For the model signal $f(t)=Ae^{-t/\tau}+B$, the lifetime follows from $\tau=b/(\omega a)$ only if the constant $B$ drops out of both Fourier coefficients. Varying the frequency $\omega$ at fixed window length $P$ shows where this happens (Fig. 1). In panel (a) the three curves meet at every dotted line; in panel (b) they meet at only some of them. The difference lies in the last half period: a half-wave of the cosine, taken from one extremum to the next, cancels itself, whereas a half-wave of the sine has one sign and retains the constant. At 1.5 periods, $a$ is therefore clean but $b$ is not, and the ratio of the yellow to the black height in (b) is the factor by which the lifetime comes out too long, about 1.7.

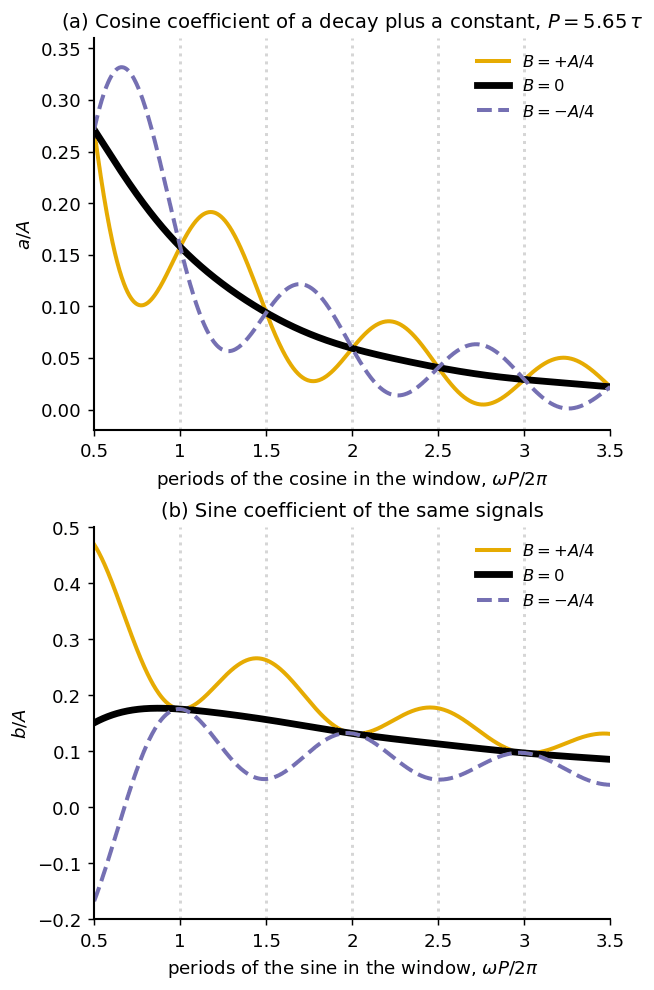

**Figure 1.** Coefficients (a) $a=\frac{2}{P}\int_0^P f\cos\omega t\,dt$ and (b) $b=\frac{2}{P}\int_0^P f\sin\omega t\,dt$, in units of $A$, evaluated analytically for $P=5.65\,\tau$ and three constants $B$. Dotted lines mark whole and half periods from 1 to 3.

The way the curves meet at one period sets the tolerance for a mismatch between frequency and window. In (a) they cross at an angle; in (b) they touch. For $\omega P/2\pi=1+\varepsilon$ with small $\varepsilon$, the constant adds about $2B\varepsilon$ to $a$, but only $2\pi B\varepsilon^2$ to $b$. With $B=+A/4$ and $\varepsilon=0.01$, the shift in $a$ is $0.005A$, some 3% of the height at the crossing, while $b$ changes by about 0.1%. The lifetime error thus enters almost entirely through the cosine. It also grows with the constant: for $|B|=100\,|A|$, a mismatch of only 0.08% shifts $a$ by as much as its own value.